NONLINEAR SCREENING AND PLATEAU WIDTH: A ONE-MODE MODEL

1. Premises

A two-dimensional electron gas lies in the plane z = 0, in a perpendicular field B, at zero temperature. Ionised donors of mean density n_d lie in the plane z = d, at independent random positions. One dielectric constant ε fills all space. A distant gate sets the mean electron density and keeps the system neutral. Units are SI, e > 0, and ⟨…⟩ is an average over the plane.

Each Landau level, resolved in spin and valley, holds n_B = eB/h electrons per unit area. The mean filling is ν = ⟨n⟩/n_B. Near an integer N ≥ 1 write

ρ(r) = n(r) − N n_B,   ⟨ρ⟩ = (ν − N) n_B.

Positive ρ counts electrons in level N + 1; negative ρ counts holes in level N. A gap Δ > 0 separates the two levels. We keep these two levels and no others, which requires |ρ| < n_B.

The electrons are treated in the local Hartree approximation. The density at a point is set by the electrostatic energy U(r) of an electron at that point. The model has no level broadening, exchange or correlation, and no smearing over the magnetic length ℓ = √(ħ/eB). Put U = 0 where level N + 1 meets the Fermi level. A partly filled level is pinned to the Fermi level, so

ρ > 0:  U = 0   (compressible, electrons)
ρ = 0:  0 ≤ U ≤ Δ   (incompressible)
ρ < 0:  U = Δ   (compressible, holes).   (1)

These are the conditions for a minimum of the electrostatic energy plus Δ∫max(ρ, 0) d²r at fixed ⟨ρ⟩. The second term is convex and the first is strictly convex. A density that satisfies (1) is therefore the unique solution.

Let D_k be the Fourier component of the donor density at a wave vector of length k > 0. Poisson's equation gives

U_k = [e²/(2εε₀k)] [ρ_k − D_k exp(−kd)].   (2)

An incompressible strip has the uniform density N n_B. With a voltage φ across it, it carries a drift current of magnitude eN n_B φ/B = N(e²/h)φ, whatever its width. We define the plateau width Δν as the range of ν over which an incompressible region of filling N spans the sample.

2. Perfect screening of random donors

Suppose one level is partly filled everywhere. Then U is constant by (1), and (2) gives

ρ_k = D_k exp(−kd).   (3)

The response is linear in the donor density, and ε has dropped out.

Independent donors have density fluctuations with the correlation function n_d δ(r − r′), that is, a flat spectrum of strength n_d. The variance of the electron density is

δn² = n_d ∫ d²k/(2π)² exp(−2kd) = (n_d/2π) ∫₀^∞ k exp(−2kd) dk = n_d/(8πd²).

Hence

δn = √(n_d/8π)/d.   (4)

The weight k exp(−2kd) peaks at k = 1/(2d).

The fluctuation (4) does not depend on ν, while the supply of carriers |⟨ρ⟩| vanishes as ν → N. Where (3) would make ρ change sign, (1) demands a step Δ in U, and a constant U is no longer a solution.

3. The one-mode model

Replace the random donors by a single wave, n_d + A cos qx. Perfect screening gives ρ = ⟨ρ⟩ + a cos qx, with a = A exp(−qd). Match the variance a²/2 to (4), and put q at the peak of the weight:

a = √2 δn,   q = 1/(2d).

The unscreened potential energy is −V cos qx, with

V = e²a/(2εε₀q) = (e²/εε₀) √(n_d/4π).   (5)

Use the scaled variables

θ = qx,   f = ρ/a,   u = U/V,   m = ⟨ρ⟩/a,   g = Δ/V.

The model has two parameters: the carrier supply m and the gap g. By uniqueness the solution is even and periodic in θ. Write f = m + Σ f_j cos jθ, with j = 1, 2, … Then (2) becomes

u = Σ (f_j/j) cos jθ − cos θ + const.   (6)

The map θ → θ + π, f → −f, u → g − u preserves (1) and (6) and reverses m. It suffices to solve for m ≥ 0.

For m ≥ 1 the solution is f = m + cos θ, u = 0. The density is nowhere negative, screening is linear and perfect, and there is no incompressible area.

4. Closed solution for 0 ≤ m < 1

Combine density and field in one function,

W(θ) = m + Σ f_j exp(ijθ) − i sin θ.

For real θ, (6) gives W = f − iu′, where the prime is d/dθ. In the upper half-plane W is periodic and analytic, and

W = ½ exp(−iθ) + m + O(exp(iθ))   as Im θ → ∞.   (7)

Conversely, a periodic analytic function with real coefficients and the expansion (7) yields a pair f, u that obeys (6) with mean density m. Conditions (1) require W to be real in compressible regions and imaginary in incompressible ones.

Put t = cos θ + m and try

W = t √(1 − w²/t²),   0 < w ≤ 1 − m,

with the principal root. Its cut is −w ≤ t ≤ w, which lies within −1 ≤ cos θ ≤ 1. For Im θ > 0, cos θ stays off that segment, so W is analytic there. Also W − t = O(1/t), so (7) holds.

Approach the real axis from above for 0 < θ < π, where t acquires a small negative imaginary part. The boundary values are

t > w:   f = √(t² − w²),   u′ = 0
|t| ≤ w:   f = 0,   u′ = √(w² − t²)
t < −w:   f = −√(t² − w²),   u′ = 0.   (8)

The perfectly screening density would have been f = t. In (8) a band around its zero has become incompressible. This band takes up the area fraction

p = [arcsin(m + w) − arcsin(m − w)]/π.   (9)

Across the band u rises by

G(w, m) = ∫ √(w² − t²) dt/√(1 − (t − m)²),   taken over −w ≤ t ≤ w.   (10)

Both the integrand and the interval grow with w, so G increases with w, starting from zero. The gap fixes w in one of two ways.

Case A: one level takes part. Let w = 1 − m, so that t ≥ −w everywhere and there are no holes. Then

t² − w² = 4 cos²(θ/2) [m − sin²(θ/2)].

For |θ| ≤ π the electrons occupy the stripe sin²(θ/2) < m, with

f = 2 cos(θ/2) √(m − sin²(θ/2)),   p = (2/π) arccos √m.   (11)

Between stripes the potential rises to a barrier at θ = π. With s = sin(θ/2), its height is 4∫√(s² − m) ds from √m to 1, which gives

b(m) = 2[√(1 − m) − m artanh √(1 − m)].   (12)

Since db/dm = −2 artanh √(1 − m), the barrier falls steadily from b(0) = 2, the full unscreened swing, to b(1) = 0. Conditions (1) hold if b(m) ≤ g. For g ≥ 2 this case covers the whole range of m, and at m = 0 the entire plane is incompressible.

Case B: both levels take part. If g < b(m), the barrier of case A would lift level N through the Fermi level. Instead w is the root of

G(w, m) = g.   (13)

There is one root in 0 < w < 1 − m, because G increases from 0 to b(m). Stripes of electrons at u = 0 now alternate with stripes of holes at u = g. Each period contains two incompressible strips between them.

At m = 0 the substitution t = w sin χ turns (13) into

g = 2[E − (1 − w²)K],

where K and E are the complete elliptic integrals of the first and second kind with parameter w². Each strip has the width 2 arcsin(w)/q.

For g → 0 at fixed m < 1, (10) gives g → πw²/(2√(1 − m²)), and the strip width L tends to 2w/(q√(1 − m²)). Eliminating w,

L² → 16εε₀Δ/(πe²|dn/dx|).   (14)

Here |dn/dx| = aq√(1 − m²) is the slope of the perfectly screening density where it crosses N n_B. As the gap closes, the strips shrink onto these crossing lines.

5. Plateau width of the model

For |m| ≥ 1 there is no incompressible area. For |m| < 1 and any g > 0, both cases give w > 0, so incompressible strips exist. They are straight and run through the whole sample along y. The plateau is therefore the interval |⟨ρ⟩| < a:

Δν = 2a/n_B = 2√2 δn h/(eB) = √(n_d/π) h/(eBd).   (15)

Linear screening ends, and spanning strips appear, when the density of electrons or holes in the top level falls below √2 δn. Inside the plateau the potential has the peak-to-peak swing V min(b(|m|), g); outside it the swing is zero.

By (8), |ρ| ≤ a(1 + |m|), which stays below 2a inside the plateau. The two-level premise is thus met if 2a < n_B, that is, for

B > B₀ = 2ah/e.

This is also the condition Δν < 1, under which neighbouring plateaus do not overlap.

6. Numbers

Take a model of a modulation-doped Si/SiGe well with d = 15 nm at B = 10 T. The donor density n_d = 2 × 10¹¹ cm⁻² and the gap Δ = 4 meV are assumed. For the whole stack we use the static dielectric constant of Si, ε = 11.7 (compiled value for 300 K, Ioffe Institute). The results belong to this model.

Fluctuation: δn = 5.95 × 10¹⁰ cm⁻²
Mode amplitude: a = 8.41 × 10¹⁰ cm⁻²
Period: 2π/q = 188 nm
Level capacity: n_B = 2.42 × 10¹¹ cm⁻²
Unscreened amplitude: V = 19.5 meV
Scaled gap: g = 0.205

The field exceeds B₀ = 6.96 T, so (15) applies:

δn h/(eB) = 0.246,   Δν = 0.696.

Since g < 2, both cases occur. The equation b(m) = g has the root m = 0.724. Case B holds for |ν − N| < 0.252, and case A from there to the plateau edge at |ν − N| = 0.348.

The table gives w and the incompressible fraction p for the assumed gap. The last column gives p from (11) for a large gap, g ≥ 2.

m | ν − N | w | p | p for g ≥ 2
0 | 0 | 0.358 | 0.233 | 1
1/4 | 0.087 | 0.352 | 0.238 | 0.667
1/2 | 0.174 | 0.329 | 0.257 | 0.500
3/4 | 0.261 | 0.250 | 0.333 | 0.333
1 | 0.348 | 0 | 0 | 0

At the plateau centre each strip is 22.0 nm wide, or 2.7 ℓ. There, electrons and holes together reduce the unscreened swing of 39.0 meV to the gap, 4 meV. In case B the gap controls how much of the area is incompressible, through (13) and (9). The plateau edge lies at m = 1 for any g > 0.

The carrier supply m runs in the figure from the plateau centre to beyond its edge, and the incompressible fraction p is drawn for the assumed gap, g = 0.205, and for a large gap, g ≥ 2. For the assumed gap p rises through case B from 0.233 at m = 0 to a peak at m = 0.724, where the hole stripes vanish. From there case A holds for both gaps, so the curves coincide and fall to zero at m = 1.

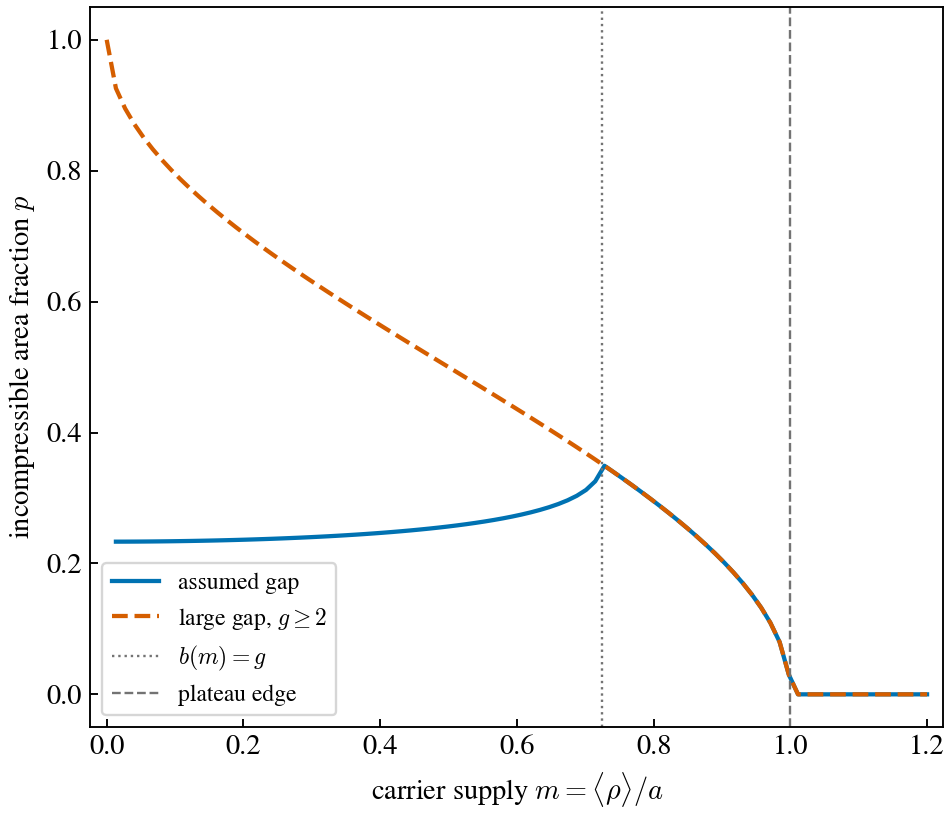

7. Comparison with the general statement

Efros's estimate for random donors has two parts. Linear screening fails when the electron or hole density of the top level is below about δn. Incompressible regions then percolate over a range Δν of order δn h/(eB).

To compare, take the donor fluctuations to be Gaussian, with the same flat spectrum n_d. Keep two levels and let δn/n_B → 0, so that their capacity sets no limit.

Failure of linear screening. For m ≥ 0, let P be the area fraction in which the perfectly screening density (3) has ρ < 0, in conflict with a constant U. The Gaussian field has mean ⟨ρ⟩ = √2 m δn and variance δn², so P = ½ erfc(m). The single mode has P = arccos(m)/π up to m = 1, and zero beyond.

m | P, one mode | P, Gaussian
0 | 1/2 | 1/2
1/2 | 1/3 | 0.240
1 | 0 | 0.0786
2 | 0 | 0.00234

The sharp threshold of the single mode becomes a crossover on the same density scale δn.

Percolation. Measure lengths in 1/q = 2d, densities in a and energies in V. The spacer becomes 1/2, and the donor spectrum becomes n_d q²/a² = π. Both are pure numbers, so the random problem (1), (2) depends on the same two parameters m and g as the single mode.

The Gaussian ensemble is symmetric under a change of sign, so the set of m for which an incompressible region spans the sample is symmetric about zero. Call its length 2m_c(g). Then

Δν = 2√2 m_c(g) δn h/(eB).   (16)

If the gap is taken infinite, g drops out and m_c is a pure number, which scaling leaves undetermined. Equation (16) then has the form of Efros's estimate, with Δν proportional to √n_d/(Bd). The single mode gives (16) with m_c = 1.

At a finite gap the shape of the density contours enters. Strips of vanishing width, as in (14), span the sample if the contours they follow do so. Every contour of cos qx spans it. By contrast, the pattern cos qx + cos qy vanishes on the square grid of lines qx ± qy = π (mod 2π), so each contour at a nonzero level is confined to one cell of that grid. Strips of vanishing width in this pattern span the sample at the single value ⟨ρ⟩ = 0.

The absence of Δ from (15) thus rests on the straight contours of one mode. For random donors the gap enters (16) through g = Δ/V, and the gap-free form of Efros's estimate is the limit Δ ≫ V = (e²/εε₀)√(n_d/4π).